# Resolving power of a symmetric magnetic sector: $^{29}\mathrm{Si}^+$ and $^{28}\mathrm{SiH}^+$

## Problem

A secondary-ion mass spectrometer sends singly charged positive ions through a magnetic sector. The field is uniform, ends sharply at the two faces, and bends the central trajectory through an angle $\phi$ with $0<\phi<\pi$. The central trajectory crosses both faces at right angles. The entrance slit and the exit slit lie at equal distances $l$ from their faces, and $l$ is chosen so that the exit slit lies at the first-order image of the entrance slit.

| Quantity | Value |
|---|---|
| Central kinetic energy $E$ | 5 keV |
| Radius of the central trajectory $r$ | 127 mm |
| Entrance slit width $s_1$ | 0.01 mm |
| Exit slit width $s_2$ | 0.01 mm |
| Full width $\Delta E$ of the energy window, centred on $E$ | 5 eV |
| Atomic mass of $^{28}\mathrm{Si}$ | 27.976927 amu |
| Atomic mass of $^{29}\mathrm{Si}$ | 28.976495 amu |
| Atomic mass of $^{1}\mathrm{H}$ | 1.007825 amu |

The ions fill the entrance slit and the energy window uniformly, and their energy is not correlated with their position or direction. There is no energy-focusing element. Treat the motion as nonrelativistic and the optics to first order. Take the mass of $^{28}\mathrm{SiH}^+$ as the sum of the two atomic masses less one electron mass.

1. Find the field that keeps $^{29}\mathrm{Si}^+$ of energy $E$ on the central trajectory.
2. Derive the displacement at the exit slit caused by a small change of mass or energy.
3. Derive the resolving power $m/\Delta m$, where $\Delta m$ is the full width of a mass peak at its base, and evaluate it.
4. Decide whether the peaks of $^{29}\mathrm{Si}^+$ and $^{28}\mathrm{SiH}^+$ are separated at their bases, and whether narrower slits alone could separate them.
5. With the slits unchanged, find the widest energy window for which the bases just touch. By what factor does the $^{29}\mathrm{Si}^+$ current at the peak centre change when the window is narrowed to this value? The current per unit energy entering the sector stays the same.

## Solution

### 1. Magnetic field

The magnetic force supplies the centripetal force, $qvB=mv^2/R$. With the momentum $p=mv=\sqrt{2mE}$, the radius of the orbit is

$$R=\frac{p}{qB}=\frac{\sqrt{2mE}}{qB}.$$

The mass of the $^{29}\mathrm{Si}^+$ ion is the atomic mass less one electron mass, 28.97595 amu. Its momentum at 5 keV is 8.78 × 10⁻²¹ kg m/s. Setting $R=r$ and $q=e$ gives

$$B=\frac{\sqrt{2mE}}{er},$$

so $B$ = **0.432 T**.

### 2. Displacement at the exit slit

**Orbit in the field.** Describe a trajectory in polar coordinates about the centre of the central orbit by $\rho(\theta)=r+x(\theta)$, with $x$ positive outwards. To first order in $x$ and its derivatives, its curvature is

$$\kappa=\frac1r-\frac{1}{r^2}\left(x+\frac{d^2x}{d\theta^2}\right).$$

An ion whose momentum exceeds the central value by the fraction $\delta$ has the orbit radius $r(1+\delta)$, hence $\kappa=(1-\delta)/r$ to first order. Equating the two expressions gives

$$\frac{d^2x}{d\theta^2}+x=r\delta.$$

For an ion that enters the field at $x_0$ with slope $\alpha$ to the central trajectory, the solution is

$$x(\theta)=x_0\cos\theta+r\alpha\sin\theta+r\delta(1-\cos\theta).$$

The slope per unit path length is

$$x'(\theta)=\frac1r\frac{dx}{d\theta}=-\frac{x_0}{r}\sin\theta+\alpha\cos\theta+\delta\sin\theta.$$

**From slit to slit.** An ion that leaves the entrance slit at $x_1$ enters the field at $x_0=x_1+l\alpha$. It reaches the exit slit at $x_2=x(\phi)+l\,x'(\phi)$. Collecting terms,

$$\begin{aligned}
x_2={}&\left(\cos\phi-\frac lr\sin\phi\right)x_1\\
&+\left(r\sin\phi+2l\cos\phi-\frac{l^2}{r}\sin\phi\right)\alpha\\
&+\left[r(1-\cos\phi)+l\sin\phi\right]\delta .
\end{aligned}$$

An image requires the coefficient of $\alpha$ to vanish. This is a quadratic equation for $l$, and its positive root is

$$l=r\,\frac{1+\cos\phi}{\sin\phi}=r\cot\frac{\phi}{2}.$$

Then $l\sin\phi=r(1+\cos\phi)$. The coefficient of $x_1$ becomes $-1$, which is an inverted image of unit size, and the coefficient of $\delta$ becomes $2r$:

$$x_2=-x_1+2r\delta.$$

**Mass and energy.** Since $p=\sqrt{2mE}$, small changes $dm$ and $dE$ at fixed field give

$$\delta=\frac12\left(\frac{dm}{m}+\frac{dE}{E}\right).$$

The factor $1/2$ cancels the factor 2 in the momentum dispersion, so

$$\boxed{x_2=-x_1+r\frac{dm}{m}+r\frac{dE}{E}}$$

The sector angle has dropped out. A relative change of energy moves the image as far as an equal relative change of mass.

### 3. Resolving power at the base

Label each field setting by the mass $\mu=(qBr)^2/(2E)$ that it keeps on the central trajectory at energy $E$. An ion of mass $m$ and energy $E(1+\varepsilon)$ then arrives at

$$x_2=-x_1+r\frac{m-\mu}{m}+r\varepsilon,$$

where the denominator $\mu$ has been replaced by $m$, which is permitted to first order. The ion passes if $|x_2|\le s_2/2$. The other two variables are bounded by

$$|x_1|\le\frac{s_1}{2},\qquad |\varepsilon|\le\frac{\Delta E}{2E}.$$

Some ions of mass $m$ therefore pass if and only if

$$r\frac{|m-\mu|}{m}\le\frac12\left(s_1+s_2+r\frac{\Delta E}{E}\right).$$

The peak extends equally far on both sides of $\mu=m$. Its full base width $\Delta m$ is twice the largest permitted $|m-\mu|$, and

$$\boxed{\frac{m}{\Delta m}=\frac{r}{s_1+s_2+r\,\Delta E/E}}$$

The energy term is

$r\,\Delta E/E$ = (127 mm)(5 eV)/(5 keV) = 0.127 mm.

The sum in the denominator is

0.01 mm + 0.01 mm + 0.127 mm = 0.147 mm.

Hence

$m/\Delta m$ = (127 mm)/(0.147 mm) = **864**.

### 4. Separation of the two peaks

The electron mass cancels in the mass difference $\delta m$ of the two ions:

$\delta m$ = (27.976927 + 1.007825 − 28.976495) amu = 0.008257 amu.

The two bases have equal widths to first order. They are separated if $\delta m$ exceeds one base width, and they touch if it equals one. The resolving power needed is

$m/\delta m$ = (28.97595 amu)/(0.008257 amu) = 3509.

The available value, 864, is smaller, so **the peaks overlap**.

The same comparison can be made in lengths. At a fixed field the images of the two ions lie $r\,\delta m/m$ = 0.0362 mm apart, which is less than the 0.147 mm required.

The overlap reaches the centre of the $^{29}\mathrm{Si}^+$ peak. With the field set there, the energy window spreads the $^{28}\mathrm{SiH}^+$ image centres from −0.0273 mm to 0.0997 mm about the middle of the exit slit. An image contributes current if its centre lies within $(s_1+s_2)/2$ = 0.0100 mm of the middle. The spread covers this whole interval, so $^{28}\mathrm{SiH}^+$ passes with the same current as at the centre of its own peak.

For the effect of the slits, let both widths tend to zero at the given energy window:

$$\frac{m}{\Delta m}\to\frac{E}{\Delta E}.$$

This limit is (5 keV)/(5 eV) = 1000, still below 3509. **Narrower slits alone cannot separate the peaks.** With the given slits and a vanishing energy window, the resolving power would be $r/(s_1+s_2)$ = 6350, which is sufficient. The energy window must therefore be narrowed.

### 5. Narrower energy window and its cost in current

**Window width.** Setting the resolving power equal to $m/\delta m$ and solving for the energy width gives

$$\Delta E_{\max}=E\left(\frac{\delta m}{m}-\frac{s_1+s_2}{r}\right).$$

The two terms in the bracket are 2.85 × 10⁻⁴ and 1.57 × 10⁻⁴. Multiplying their difference by 5 keV gives

$\Delta E_{\max}$ = **0.637 eV**.

The energy window $\Delta E$ is varied in the figure, which shows the resolving power at $E$ = 5 keV and $r$ = 127 mm, for the given slits of 0.01 mm each and in the limit of vanishing slit widths. With the given slits the curve reaches the needed value at $\Delta E_{\max}$ and flattens towards narrower windows, where the slits set the limit. At the original window of 5 eV both curves lie below the needed value.

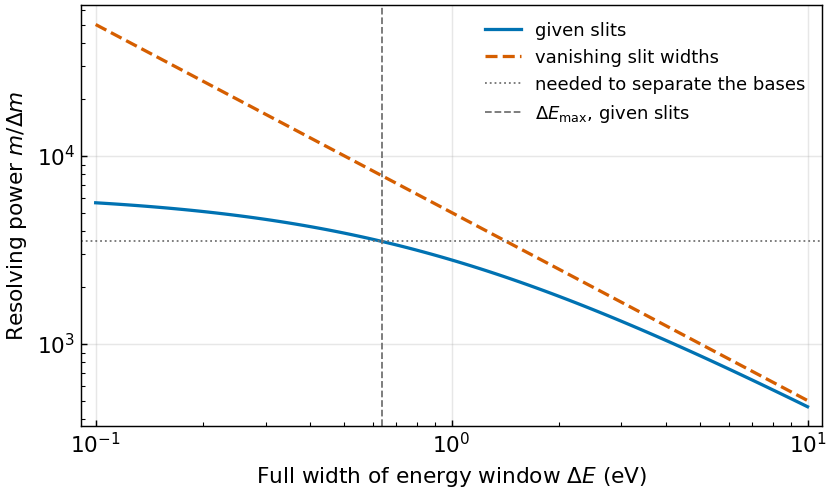

**Current at the peak centre.** Here $\mu=m$, and an ion with relative energy deviation $\varepsilon$ belongs to an image displaced by $u=r\varepsilon$. The two slits have the same width $s=s_1=s_2$. The part of the image that overlaps the exit slit has width $s-|u|$ for $|u|<s$ and zero otherwise. With a constant current per unit energy, the transmitted current is proportional to the integral of this overlap over $u$.

In the original window $u$ runs over a total width of 0.127 mm, which exceeds $2s$ = 0.0200 mm. The whole overlap function is included, and

$$I_0\propto\int_{-s}^{s}(s-|u|)\,du=s^2.$$

In the narrowed window $u$ runs over the total width $w=r\,\Delta E_{\max}/E$ = 0.0162 mm, which is less than $2s$. Then

$$I_1\propto\int_{-w/2}^{w/2}(s-|u|)\,du=sw-\frac{w^2}{4}.$$

The ratio is

$$\frac{I_1}{I_0}=\frac ws-\frac{w^2}{4s^2}=1-\left(1-\frac{w}{2s}\right)^2.$$

With $w/(2s)$ = 0.809, this gives $I_1/I_0$ = **0.964**.

The window has been narrowed by a factor of 7.84, while the current at the peak centre falls by 3.6 %. The reason is that the exit slit accepts, at the peak centre, energies within $Es/r$ = 0.394 eV of the central energy. The ions further away were already lost at the exit slit. They carried no current at the peak centre, but they broadened the base of the peak.

**Field step.** At fixed $E$ and $r$, $B\propto\sqrt m$. The centres of the two peaks are therefore separated by

$$\delta B=\frac B2\,\frac{\delta m}{m},$$

which is 6.15 × 10⁻⁵ T, with $^{28}\mathrm{SiH}^+$ at the higher field.

## Results

| Quantity | Value |
|---|---|
| Field for $^{29}\mathrm{Si}^+$ | 0.432 T |
| Resolving power with the original window | 864 |
| Resolving power needed | 3509 |
| Energy window at which the bases touch | 0.637 eV |
| Current ratio at the peak centre | 0.964 |